\section*{Friction torque and friction power at a small speed mismatch}

\subsection*{What I want to show}

A wafer of radius $R$ is pressed on a rotating pad while its carrier rotates at a slightly different angular speed. I write $W_p$ for the angular velocity of the platen, $W_c$ for that of the carrier, and $d$ for the distance between their axes. With
\begin{equation}
D=W_p-W_c,\qquad V_0=W_p d,\qquad A=\pi R^2,\qquad \varepsilon=\frac{DR}{V_0},
\label{defs}
\end{equation}
I shall derive, to leading order in $\varepsilon$, the friction torque $M$ on the wafer about its centre and the total friction power $Q$:
\begin{equation}
M\simeq\frac{\mu pA\,D R^2}{4V_0},\qquad
Q\simeq\mu pA V_0\left[1+\frac{D^2R^2}{8V_0^2}\right].
\label{claim}
\end{equation}
Here $\mu$ is the friction coefficient and $p$ the contact pressure. For the power, leading order means that the first correction to the matched-speed value is kept. I also want bounds on what is dropped, so that I can use the formulas at a finite mismatch.

\subsection*{Premises and signs}

\begin{enumerate}
\item The two axes are fixed and parallel, with $d>0$. The $z$ axis points up from the pad, and angular velocities and torques are positive when counterclockwise seen from above. I take $W_p>0$, so $V_0>0$; $W_c$ and $D$ may have either sign.
\item The wafer is a full disc centred on the carrier axis. It turns rigidly with the carrier, and the pad surface turns rigidly with the platen. The whole disc lies on the pad.
\item The pressure $p$ is uniform over the disc. The friction is Coulomb friction with a uniform $\mu$ that does not depend on speed.
\item The mismatch satisfies $|\varepsilon|<1$.
\item Both angular speeds are steady. I count the friction between wafer and pad and leave bearing friction and any other contact out of the balance.
\end{enumerate}

\subsection*{The sliding velocity}

I put the origin at the wafer centre and let the $x$ axis point from the platen axis to the wafer centre. A point of the contact at $(x,y)$ is then at $(d+x,\,y)$ from the platen axis. Rigid rotation gives the pad velocity there as $W_p(-y,\,d+x)$ and the wafer velocity as $W_c(-y,\,x)$. The velocity of the pad relative to the wafer is their difference,
\begin{equation}
\mathbf v=\bigl(-Dy,\;V_0+Dx\bigr).
\label{v}
\end{equation}
It is a uniform sliding velocity $V_0$ along $y$ plus a rotation at the rate $D$ about the wafer centre. At $D=0$ each point of the wafer slides with the same velocity.

The second part of \eqref{v} has magnitude $|D|\sqrt{x^2+y^2}\le |D|R$. The triangle inequality therefore gives
\begin{equation}
|\mathbf v|\ge V_0-|D|R=V_0(1-|\varepsilon|)>0 .
\label{nostag}
\end{equation}
No point of the contact is at rest relative to the pad, so the direction of the Coulomb traction is defined everywhere on the disc.

\subsection*{Torque and power as integrals}

The pad drags the wafer along the direction in which the pad moves relative to it. The traction on the wafer is thus
\begin{equation}
\mathbf f=\mu p\,\frac{\mathbf v}{|\mathbf v|}.
\label{f}
\end{equation}
Its moment about the wafer centre is $xf_y-yf_x$ per unit area. With \eqref{v} this gives
\begin{equation}
M=\mu p\int_{\rm disc}\frac{V_0x+D(x^2+y^2)}{|\mathbf v|}\,dA .
\label{M}
\end{equation}
The mechanical power turned into heat per unit area is $\mathbf f\cdot\mathbf v=\mu p|\mathbf v|$, so
\begin{equation}
Q=\mu p\int_{\rm disc}|\mathbf v|\,dA .
\label{Q}
\end{equation}

I scale lengths with $R$, writing $x=R\xi$ and $y=R\eta$, and define
\begin{equation}
s=\frac{|\mathbf v|}{V_0}=\sqrt{(1+\varepsilon\xi)^2+\varepsilon^2\eta^2}.
\label{s}
\end{equation}
Then $M=\mu pAR\,\tau(\varepsilon)$ and $Q=\mu pAV_0\,g(\varepsilon)$, with two dimensionless means over the unit disc:
\begin{equation}
\tau=\frac1\pi\int\frac{\xi+\varepsilon(\xi^2+\eta^2)}{s}\,d\xi\,d\eta,
\qquad
g=\frac1\pi\int s\,d\xi\,d\eta .
\label{taug}
\end{equation}
Under premises 1 to 5 the problem has the single parameter $\varepsilon$.

\subsection*{Leading order, done directly}

For $|\varepsilon|\le 1/2$ the bound \eqref{nostag} reads $s\ge 1/2$. The integrands in \eqref{taug} are then smooth in $\varepsilon$, with derivatives that are bounded over the disc. I may expand them in $\varepsilon$ and integrate term by term.

From \eqref{s}, $s^2=1+2\varepsilon\xi+\varepsilon^2(\xi^2+\eta^2)$. The expansion $\sqrt{1+h}=1+h/2-h^2/8+O(h^3)$ gives
\begin{equation}
s=1+\varepsilon\xi+\frac{\varepsilon^2}{2}(\xi^2+\eta^2)-\frac{\varepsilon^2\xi^2}{2}+O(\varepsilon^3)
=1+\varepsilon\xi+\frac{\varepsilon^2\eta^2}{2}+O(\varepsilon^3).
\label{sexp}
\end{equation}
For the torque I need $1/s=1-\varepsilon\xi+O(\varepsilon^2)$, and then
\begin{equation}
\frac{\xi+\varepsilon(\xi^2+\eta^2)}{s}
=\xi+\varepsilon(\xi^2+\eta^2)-\varepsilon\xi^2+O(\varepsilon^2)
=\xi+\varepsilon\eta^2+O(\varepsilon^2).
\label{texp}
\end{equation}
The term $-\varepsilon\xi^2$ comes from the denominator. It must be kept, because the numerator starts at order zero with $\xi$.

Two moments of the unit disc remain. The mean of $\xi$ vanishes by the reflection $\xi\to-\xi$. In polar coordinates the mean of $\eta^2$ is
\begin{equation}
\frac1\pi\int_0^1\rho^3\,d\rho\int_0^{2\pi}\sin^2\theta\,d\theta
=\frac1\pi\cdot\frac14\cdot\pi=\frac14 .
\label{moment}
\end{equation}
Therefore
\begin{equation}
\tau=\frac{\varepsilon}{4}+O(\varepsilon^2),\qquad
g=1+\frac{\varepsilon^2}{8}+O(\varepsilon^3).
\label{lead}
\end{equation}
Putting back $\varepsilon=DR/V_0$ gives both formulas in \eqref{claim}.

\subsection*{Where the torque comes from}

The surviving moment in \eqref{texp} is $\eta^2$, not $\xi^2+\eta^2$, and I want to see why. The rotation at rate $D$ adds $Dx$ to the velocity along the main sliding direction and $-Dy$ across it. Coulomb traction has the fixed magnitude $\mu p$, so the change $Dx$ in speed leaves it unaltered at first order. The transverse part turns the traction through a small angle and gives
\begin{equation}
f_x\simeq-\mu p\,\frac{Dy}{V_0},\qquad f_y\simeq\mu p .
\label{turn}
\end{equation}
The uniform $f_y$ has no net moment about the centre. The moment $-yf_x=\mu pDy^2/V_0$ integrates to $\mu pDAR^2/(4V_0)$, which is the torque found above.

As a contrast, I take a traction proportional to velocity, $\mathbf f=(\mu p/V_0)\mathbf v$, which agrees with the Coulomb traction at $D=0$. Its moment density is $(\mu p/V_0)[V_0x+D(x^2+y^2)]$, and its torque is $\mu pDAR^2/(2V_0)$. That is twice the Coulomb result, since the speed change $Dx$ now contributes as much as the transverse part.

The sign is also clear. For $D>0$ the torque $M$ is positive, so friction pushes the carrier in the positive sense. For $D<0$ it pushes the carrier in the negative sense. The magnitude of the torque is obtained by replacing $D$ with $|D|$.

\subsection*{The torque is a derivative of the power}

Differentiating \eqref{s} at fixed $\xi,\eta$, I find
\begin{equation}
\frac{\partial s}{\partial\varepsilon}
=\frac{(1+\varepsilon\xi)\xi+\varepsilon\eta^2}{s}
=\frac{\xi+\varepsilon(\xi^2+\eta^2)}{s},
\label{ds}
\end{equation}
which is the torque integrand. By \eqref{nostag} this derivative is continuous on the disc for $|\varepsilon|<1$, so I may differentiate under the integral:
\begin{equation}
\tau(\varepsilon)=g'(\varepsilon),
\qquad\text{or}\qquad
M=\left(\frac{\partial Q}{\partial D}\right)_{V_0}.
\label{deriv}
\end{equation}
Holding $V_0$ fixed means changing the carrier speed at a fixed platen speed and offset. The two leading results satisfy this relation, because the derivative of $\varepsilon^2/8$ is $\varepsilon/4$. One series for $g$ will now give the higher terms of both quantities.

\subsection*{The full series}

In polar coordinates $\xi=\rho\cos\theta$, $\eta=\rho\sin\theta$, and with $\zeta=\varepsilon\rho e^{i\theta}$ equation \eqref{s} becomes $s=|1+\zeta|$. Since $|\zeta|<1$, the binomial series applies:
\begin{equation}
s=(1+\zeta)^{1/2}(1+\bar\zeta)^{1/2}
=\sum_{m,n\ge0}b_mb_n(\varepsilon\rho)^{m+n}e^{i(m-n)\theta},
\qquad b_n=\binom{1/2}{n}.
\label{double}
\end{equation}
The double series converges absolutely and uniformly on the disc, because $\sum|b_n||\varepsilon|^n$ converges. I integrate it term by term. The mean over $\theta$ removes all terms with $m\ne n$. The radial mean is $2\int_0^1\rho^{2n+1}d\rho=1/(n+1)$. Hence
\begin{equation}
g(\varepsilon)=\sum_{n=0}^{\infty}\frac{b_n^2}{n+1}\,\varepsilon^{2n}
=1+\frac{\varepsilon^2}{8}+\frac{\varepsilon^4}{192}+\cdots,
\label{gseries}
\end{equation}
where I used $b_0=1$, $b_1=1/2$ and $b_2=-1/8$. A power series may be differentiated inside its interval of convergence, so \eqref{deriv} gives
\begin{equation}
\tau(\varepsilon)=\sum_{n=1}^{\infty}\frac{2n\,b_n^2}{n+1}\,\varepsilon^{2n-1}
=\frac{\varepsilon}{4}+\frac{\varepsilon^3}{48}+\cdots .
\label{tseries}
\end{equation}
The torque is odd in the mismatch and the power is even. The remainders in \eqref{lead} are therefore of order $\varepsilon^3$ for $\tau$ and $\varepsilon^4$ for $g$.

\subsection*{How much is dropped}

All coefficients in \eqref{gseries} are positive. I call them $c_n=b_n^2/(n+1)$, and I call those in \eqref{tseries} $t_n=2nc_n$. From $b_{n+1}/b_n=(1/2-n)/(n+1)$ I get, for $n\ge1$,
\begin{equation}
\frac{c_{n+1}}{c_n}=\frac{(n-1/2)^2}{(n+1)(n+2)}<1,
\qquad
\frac{t_{n+1}}{t_n}=\frac{(n-1/2)^2}{n(n+2)}<1 .
\label{ratios}
\end{equation}
Each neglected tail is thus no larger than a geometric series with ratio $\varepsilon^2$ that starts from its own first term:
\begin{equation}
0\le g-1-\frac{\varepsilon^2}{8}\le\frac{\varepsilon^4}{192(1-\varepsilon^2)},
\qquad
0\le|\tau|-\frac{|\varepsilon|}{4}\le\frac{|\varepsilon|^3}{48(1-\varepsilon^2)} .
\label{bounds}
\end{equation}
The leading formulas give lower bounds on $Q$ and on $|M|$. For $\varepsilon\neq0$, dividing the second bound by $|\varepsilon|/4$ shows that the torque formula falls short in magnitude by a fraction of at most $\varepsilon^2/[12(1-\varepsilon^2)]$ of its own value.

Bounding the neglected tail of the torque series is illustrated by plotting the actual shortfall of the leading formula, as a percentage of its own value, together with this bound against $\varepsilon$. The two curves nearly coincide at small mismatch, and the bound becomes increasingly cautious as $\varepsilon$ grows. At $\varepsilon=1/2$ the shortfall is 2.25 percent, while the bound allows 2.78 percent.

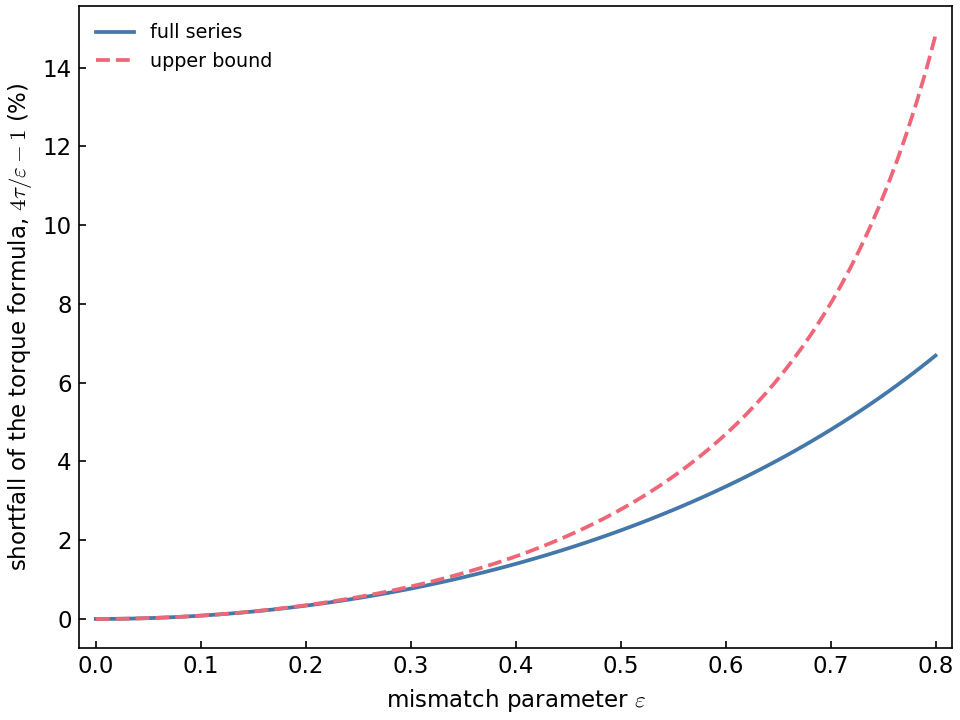

\subsection*{Which drive pays for the heat}

The total friction power is the net power supplied by both drives against the wafer friction, and I check this with a balance. Let $\mathbf F$ be the total friction force on the wafer. Its $x$ component vanishes, because $f_x$ is odd in $y$. Its $y$ component follows from $\mathbf f\cdot\mathbf v=V_0f_y+D(xf_y-yf_x)$. Integrated over the disc, this reads
\begin{equation}
Q=V_0F_y+DM .
\label{split}
\end{equation}
With the leading results for $Q$ and $M$,
\begin{equation}
F_y=\mu pA\,(g-\varepsilon\tau)\simeq\mu pA\left(1-\frac{\varepsilon^2}{8}\right).
\label{Fy}
\end{equation}
The mismatch lowers the net force a little, because the turned tractions no longer point the same way.

By action and reaction, the friction torque on the platen about its own axis is $-(M+dF_y)$. At steady speed the platen drive must supply $M+dF_y$, and the carrier drive must supply $-M$. Their total power is
\begin{equation}
W_p(M+dF_y)-W_cM=DM+V_0F_y=Q ,
\label{balance}
\end{equation}
as it should be. When $D>0$ and $W_c>0$, the carrier drive has to absorb the power $W_cM$, and the platen drive delivers that amount on top of the heat.

The extra heat caused by the mismatch is $\mu pAD^2R^2/(8V_0)=DM/2$ at leading order. In \eqref{split} the term $DM$ adds twice this amount, and the reduced force $F_y$ takes half of it back.

\subsection*{Numbers for a small laboratory polisher}

I take a gallium arsenide wafer of diameter 100 mm on a pad of radius 150 mm, with an axis offset $d=$ 90 mm. The platen turns at 1 and the carrier at 0.8 revolutions per second, both counterclockwise. The pressure is 14000 Pa. For the friction coefficient I use an assumed value $\mu=$ 0.3, so the torque and power below are those of the model. I treat the wafer as a full disc, as in premise 2. Since $d+R$ is smaller than the pad radius, the whole wafer lies on the pad.

The speeds give $D=$ 1.26 rad/s and $V_0=$ 0.565 m/s. With $R=$ 50 mm the mismatch parameter is
\begin{equation}
\varepsilon=\frac{DR}{V_0}=0.111,
\end{equation}
which satisfies premise 4. The friction force at matched speeds is $\mu pA=$ 33.0 N. The leading formulas then give
\begin{equation}
M=\frac{\mu pADR^2}{4V_0}=0.0458\ \mathrm{N\,m},
\qquad
Q=\mu pAV_0\left[1+\frac{\varepsilon^2}{8}\right]=18.7\ \mathrm{W}.
\end{equation}

Of this heat, 28.8 mW is due to the mismatch. The carrier drive absorbs $W_cM=$ 0.230 W, and the platen drive supplies 18.9 W; the difference is $Q$.

Numerical integration of \eqref{taug} at this $\varepsilon$ gives a torque larger than the leading formula by 0.103 percent. The bound derived from \eqref{bounds} allows 0.104 percent. For this model polisher the linear torque law therefore holds to better than one percent.